Effective optical height of a substrate defect under 20 bilayers

PROBLEM

A model EUV mask blank has N = 20 bilayers and is lit at normal incidence with the wavelength λ = 13.5 nm. Its mean refractive index is assumed to be 1, and its period d = λ/2 meets the Bragg condition. The stack has the thickness D = Nd. The depth z runs from the top, z = 0, to the substrate, z = D, and labels each layer by its place in the defect-free stack. Heights count positive toward the vacuum. A wave gains the factor exp(+ikℓ) along a path ℓ, with k = 2π/λ. The model has four premises.

Growth. The height h of the growing surface obeys ∂h/∂u = ν∇²h, where u is the deposited thickness and ∇² acts on the lateral coordinates. A buried layer keeps the shape that it had as the surface. The assumed smoothing length is ν = 5 nm.

Reflection. Light is reflected once. In the defect-free stack a slice dz at depth z returns the amplitude ρ exp(−z/L) dz, with constant ρ, and all slices return in phase. The assumed decay length is L = 60 nm. A defect displaces the slices and leaves the magnitudes of their contributions unchanged.

Columns. Each vertical column reflects like a laterally uniform stack with the local layer heights.

Substrate. The substrate sets the shape of the first layer and, except in part (c), returns no light.

The substrate carries a ripple hs cos(qx) with the amplitude hs = 0.5 nm and the period Λ = 2π/q = 200 nm. The effective optical height heff is the rigid lift of the whole mirror that gives the same reflected phase as the defect, to first order in the heights.

(a) Derive heff at a crest of the ripple. Evaluate it and the reflected phase.

(b) Find the error made by dropping the terms that come from the lower end of the stack, for this stack and for one of 40 bilayers. Find the period below which the substrate term dominates, and evaluate heff/hs there and at the periods 400 nm and 80 nm.

(c) Let the substrate return the amplitude sρL exp(−D/L) in phase with the slices, with an assumed s = 0.2. Find heff again.

(d) Find how much the result of (a) owes to the first-order expansion, to the continuous slices and to the column premise.

(e) Replace the ripple by a round bump h₀ exp[−R²/(2σ²)], where R is the distance from its axis, h₀ = 1 nm and σ = 30 nm. Find the effective height on the axis.

SOLUTION, IN MARGIN COMMENTS

Part (a)

1. Beside the growth law: where the replication factor comes from.

Put h = A(u) cos(qx) into the growth law. The Laplacian multiplies the cosine by −q², so dA/du = −νq²A, with A = hs at u = 0. The layer at depth z was the surface when the thickness u = D − z had been deposited. In the column through a crest its height is therefore

h(z) = hs exp[−a(D − z)],   a = νq².   (1)

Every other column has the same profile multiplied by cos(qx). Because u is a length, ν is a length too, and a has the unit nm × nm⁻² = nm⁻¹. The ripple has its full amplitude at the substrate and the amplitude S hs at the top, where S = exp(−aD).

2. Beside the phase: its sign and its factor 2.

The round trip through one period adds the phase 2kd = 2π, so undisturbed bilayers return in phase. Lifting a slice by h shortens the way in by h and the way out by h. Its contribution gains the factor exp(−2ikh), and the column returns

r = ρ ∫₀ᴰ exp(−z/L) exp[−2ik h(z)] dz.   (2)

A rigid lift H multiplies r by exp(−2ikH). In this convention a bump thus has a negative phase and a pit a positive one. The length L belongs to the amplitude after the round trip: each of the two passages supplies exp[−z/(2L)].

3. Beside the weight: it has to add up to 1.

Setting h = 0 in (2) gives the amplitude of the defect-free mirror,

r₀ = ρL(1 − E),   E = exp(−D/L).

The phase of the defect is measured against this mirror, so the quantity to be expanded is the ratio

r/r₀ = ∫₀ᴰ w(z) exp[−2ik h(z)] dz,   w(z) = exp(−z/L)/[L(1 − E)].   (3)

The strength ρ has cancelled. The function exp(−z/L)/L has unit area on the range from 0 to infinity, but its area inside the stack is 1 − E. Division by r₀ supplies the factor that restores unit area. Below, ⟨f⟩ stands for the mean ∫₀ᴰ w(z) f(z) dz.

4. Beside "first order": why heights may be averaged.

Equation (3) averages complex amplitudes. Expanding its exponential gives r/r₀ = 1 − 2ik⟨h⟩ plus terms of second and higher order. The weight is real, so the first-order term is imaginary: it turns the phase and leaves the modulus unchanged to this order. A rigid lift gives 1 − 2ikH to the same order. Comparison of the two identifies the effective height and the phase Φ:

heff = ⟨h⟩,   Φ = −2k heff = −4π heff/λ.   (4)

5. Beside the integral: two exponentials that start from opposite ends.

The weight falls from the top downward, while the height (1) falls from the substrate upward. Their product is

w(z) h(z) = hs S exp[−(1/L − a)z]/[L(1 − E)].

Introduce the pure number p = aL = νq²L. For p ≠ 1 the integral of the remaining exponential from 0 to D is L[1 − exp(−D/L + aD)]/(1 − p), which equals L(1 − E/S)/(1 − p). The transfer factor T = heff/hs is then (S − E)/[(1 − p)(1 − E)], or in full

heff = hs [exp(−νq²D) − exp(−D/L)] / {(1 − νq²L)[1 − exp(−D/L)]}.   (5)

In the numerator, S comes from the limit of integration at the top and −E from the limit at the substrate. The latter will be called the substrate term. It is present although the substrate returns no light, because it records where the reflecting layers end.

6. Beside the result: three checks.

For q = 0 the substrate is lifted as a whole, S = 1 and p = 0, and (5) gives heff = hs, as the definition of heff demands. Without the factor 1 − E in the denominator the same rigid lift would come out as (1 − E)hs. For D → 0 no smoothing takes place, and (5) tends to hs again. Finally, heff is a mean, with positive weight, of heights between S hs and hs. Hence S < T < 1 for q > 0: the optical height lies between the height at the top and the height at the substrate.

7. Beside the numbers: the units cancel before any exponential is taken.

The lengths and wave numbers are

d = 6.75 nm,   D = 20 × 6.75 nm = 135 nm,
2k = 4π/(13.5 nm) = 0.9308 nm⁻¹,
q = 2π/(200 nm) = 0.03142 nm⁻¹,
a = 5 nm × (0.03142 nm⁻¹)² = 0.004935 nm⁻¹.

They give the pure numbers

aD = 0.6662,   S = 0.5137,
D/L = 2.25,   E = 0.1054,
p = aL = 0.2961.

Equation (5) becomes

heff = 0.5 nm × 0.4083/(0.7039 × 0.8946) = 0.324 nm,

so that T = 0.648. By (4) the phase at a crest is

Φ = −0.9308 nm⁻¹ × 0.3242 nm = −0.302 rad.

Across the model blank the phase varies as Φ cos(qx). The ripple at the top has the amplitude S hs = 0.257 nm. Taking this as the optical height would underestimate the magnitude of the phase by 20.8 %, and taking hs would overestimate it by 54.2 %.

Part (b)

8. Beside the substrate term: compare it with S.

Dropping E from both places in (5) leaves the thick-stack form

h∞ = hs S/(1 − p).   (6)

For p < 1 this is the integral of exp(−z/L)/L times the profile (1), carried on to infinite depth. It counts layers below the substrate that do not exist, and (1) assigns them heights greater than hs. Their contribution is hs E/(1 − p), which the substrate term removes. Dividing (6) by (5) gives

h∞/heff = (1 − E)/(1 − E/S),   E/S = exp[−(1 − p)D/L].   (7)

The relative size of the substrate term is thus E/S, which exceeds E for q > 0. Here E/S = 0.205, and h∞ = 0.365 nm is too large by 12.6 %. With 40 bilayers and the same ripple, E/S falls to 0.0421 and the excess to 3.24 %.

Keeping the substrate term but omitting the normalising factor errs in the other direction. For 20 bilayers it gives 0.290 nm, too small by the fraction E, that is by 10.5 %, whatever the period of the ripple.

9. Beside the denominator: p = 1 is no pole.

Write S − E = E{exp[(1 − p)D/L] − 1}. As p → 1 the braces tend to (1 − p)D/L, the factor 1 − p cancels, and

T = (D/L) E/(1 − E)   at p = 1.   (8)

At this point the growth of the ripple with depth balances the decay of the weight. The product w(z)h(z) is constant, and all depths contribute equally. The condition νq²L = 1 fixes the period

Λc = 2π√(νL) = 2π√(5 nm × 60 nm) = 109 nm.

10. Beside short periods: the substrate term takes over.

For Λ < Λc one has p > 1 and E > S. Numerator and denominator of (5) are both negative, so heff stays positive, whereas (6) turns negative and the integral that it stood for diverges. The product w(z)h(z) now peaks at the substrate. For p → ∞, equation (5) approaches T = E/[p(1 − E)]. This is w(D)/a, the weight at the substrate times the thickness 1/a over which the ripple survives. In the model the optical height therefore falls as 1/q², while the height at the top falls as exp(−νq²D).

For 20 bilayers, (5) and (8) give:

Λ = 400 nm:   p = 0.0740,   S = 0.847,   T = 0.895,   T/S = 1.06
Λ = 200 nm:   p = 0.296,   S = 0.514,   T = 0.648,   T/S = 1.26
Λ = 109 nm:   p = 1,   S = 0.105,   T = 0.265,   T/S = 2.52
Λ = 80 nm:   p = 1.85,   S = 0.0155,   T = 0.118,   T/S = 7.59

The last entry of each line is the ratio of optical height to top height. It equals ⟨exp(az)⟩ and so increases with q. No constant factor converts the top profile of a defect that contains several periods into its optical profile.

How much of a substrate ripple does the light see, and how much remains at the top? The plot shows T from (5) and S against the period Λ for 20 and 40 bilayers, with ν = 5 nm and L = 60 nm held fixed. Both approach 1 at long periods and both are lower for the thicker stack, but below Λc = 109 nm S dies out much faster than T, so a ripple that has almost vanished from the top still shifts the reflected phase.

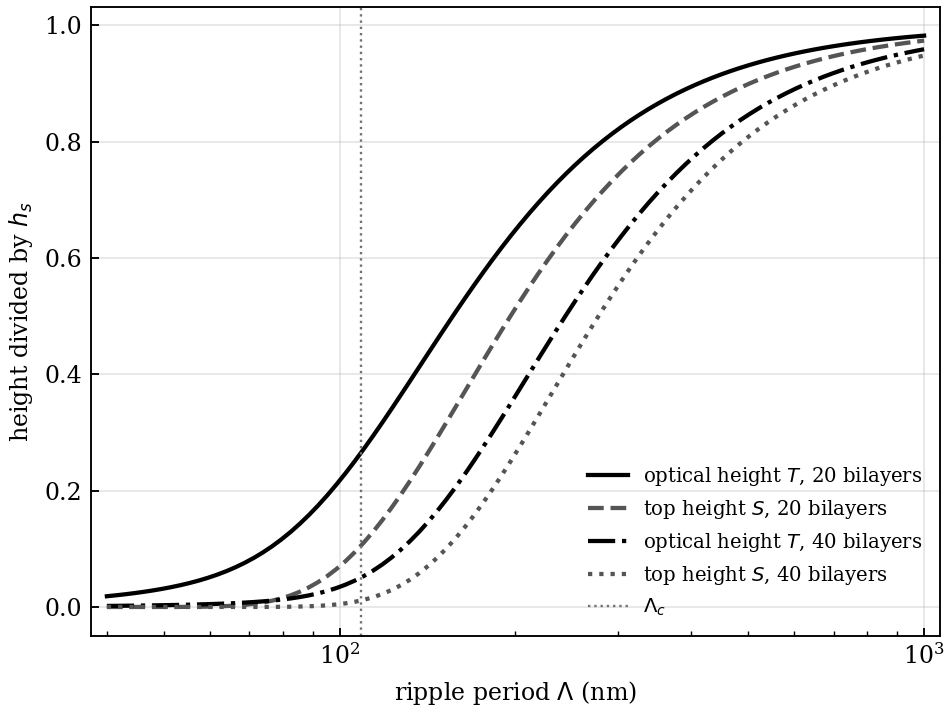

Part (c)

11. Beside a reflecting substrate: one more term in the same mean.

The substrate is displaced by the full hs, so it adds sρLE exp(−2ik hs) to (2) and sρLE to r₀. The expansion of comment 4 now gives

heff(s) = hs [(S − E)/(1 − p) + sE]/(1 − E + sE).   (9)

This is a weighted mean of the former result and the substrate height:

heff(s) = (1 − f) heff + f hs,   f = sE/(1 − E + sE).

With s = 0.2 the substrate holds the share f = 0.0230, and the effective height rises from 0.324 nm to 0.328 nm.

For s = 1 the denominator of (9) is 1, and heff(1) = hs[(S − E)/(1 − p) + E] = 0.343 nm. Since the integral of ρ exp(−z/L) from D to infinity is ρLE, this case describes a stack that continues downward without end, with all added layers lifted by hs. For every s ≥ 0, equation (9) returns hs at q = 0. The remaining parts use s = 0.

Part (d)

12. Beside the expansion: the spread of the heights sets the error.

Define δ(z) = 2k[h(z) − heff], so that ⟨δ⟩ = 0. Without any expansion, (3) reads

r/r₀ = exp(−2ik heff) [⟨cos δ⟩ − i⟨sin δ⟩].

Let Δ be 2k times the difference between the greatest and the least height in the column. Then |δ| ≤ Δ. The inequality |sin δ − δ| ≤ |δ|³/6, together with ⟨δ⟩ = 0, gives |⟨sin δ⟩| ≤ Δ³/6. The inequality cos δ ≥ 1 − δ²/2 gives ⟨cos δ⟩ ≥ 1 − Δ²/2. For Δ² < 2 the phase ε of the square bracket therefore obeys

|ε| ≤ |tan ε| ≤ Δ³/(6 − 3Δ²).   (10)

The phase (4) has no correction of second order, and a lift common to all layers does not enter the bound. For the ripple, Δ = 2k hs(1 − S) = 0.226 rad, so |ε| ≤ 0.0020 rad. Numerical integration of (3) gives the phase −0.30171 rad, against −0.30174 rad from (4).

13. Beside the integral sign: the stack has a finite number of bilayers.

Replace the slices of each bilayer by one reflecting sheet at its middle, at the depth zⱼ = (j − 1/2)d with j = 1, …, N. For any decay constant b ≠ 0 the geometric series gives

d Σⱼ exp(−b zⱼ) = {[1 − exp(−bD)]/b} g(bd/2),   g(y) = y/sinh y.

The braces hold the corresponding integral. The weighted sum of heights has b = 1/L − a, and the sum of the weights has b = 1/L. The effective height of the sheets is therefore (5) multiplied by

g[(1 − p)d/(2L)] / g[d/(2L)].   (11)

This factor does not depend on N. With d/L = 0.113 it exceeds 1 by 2.7 × 10⁻⁴.

14. Beside the column premise: the diffracted waves travel obliquely.

To first order, a slice imprints the factor 1 − 2ik h(z) cos(qx) on the wave that it returns. The cosine makes two side orders exp(±iqx), whose wave number along the normal is √(k² − q²) for q < k. Let these orders propagate freely to the top, and assume for them the same strength and attenuation as for the specular wave. Relative to that wave they gain the factor exp(−iβz), with β = k − √(k² − q²). Inserting this factor into the integral of comment 5 replaces T by

T′ = [S − E exp(−iβD)]/[(1 − p + iβL)(1 − E)].   (12)

A single rippled surface at the depth z′ would give its side orders the factor exp(−iβz′). The stack thus acts on them like one surface with the amplitude |T′|hs at the depth z′ = −(arg T′)/β.

For Λ = 200 nm, β = 0.00106 nm⁻¹ and z′ = 50.4 nm, and |T′| lies below T by 0.076 %. For Λ = 80 nm, the shortest period of comment 10, it lies below T by 2.8 %.

Part (e)

15. Beside the single mode: a localised defect uses the same weight.

Equations (2) to (4) hold for any height profile in a column, so the task is to find that profile for the bump. Substitution shows that the growth law is solved by

h(R, u) = h₀ [σ²/(σ² + 2νu)] exp{−R²/[2(σ² + 2νu)]},

which has the given shape at u = 0. The bump widens and sinks while its volume stays 2πσ²h₀. Because the weight has unit area, the effective profile has this volume too, in agreement with T = 1 at q = 0.

On the axis the height is h₀u₀/(u₀ + u), where u₀ = σ²/(2ν) is the deposited thickness that halves it. Change the variable in ⟨h⟩ to y = (u₀ + D − z)/L, which runs from y₁ = u₀/L at the substrate to y₂ = (u₀ + D)/L at the top. The height becomes h₀y₁/y, and the weight becomes exp(y − y₂) dy/(1 − E). With the exponential integral Ei, whose derivative is exp(y)/y,

heff(R = 0) = h₀ y₁ exp(−y₂) [Ei(y₂) − Ei(y₁)]/(1 − E).   (13)

The data give u₀ = (30 nm)²/(2 × 5 nm) = 90 nm, y₁ = 1.50 and y₂ = 3.75. Hence

heff(R = 0) = 1 nm × 1.50 × 0.02352 × 13.22/0.8946 = 0.521 nm.

The phase on the axis is −2k heff = −0.485 rad. The heights in this column span Δ = 0.559 rad, so (10) limits the error of that phase to 0.034 rad. In the model blank the bump is 1 nm high on the substrate and 0.400 nm high at the top, and on its axis it reflects like a mirror lifted by 0.521 nm.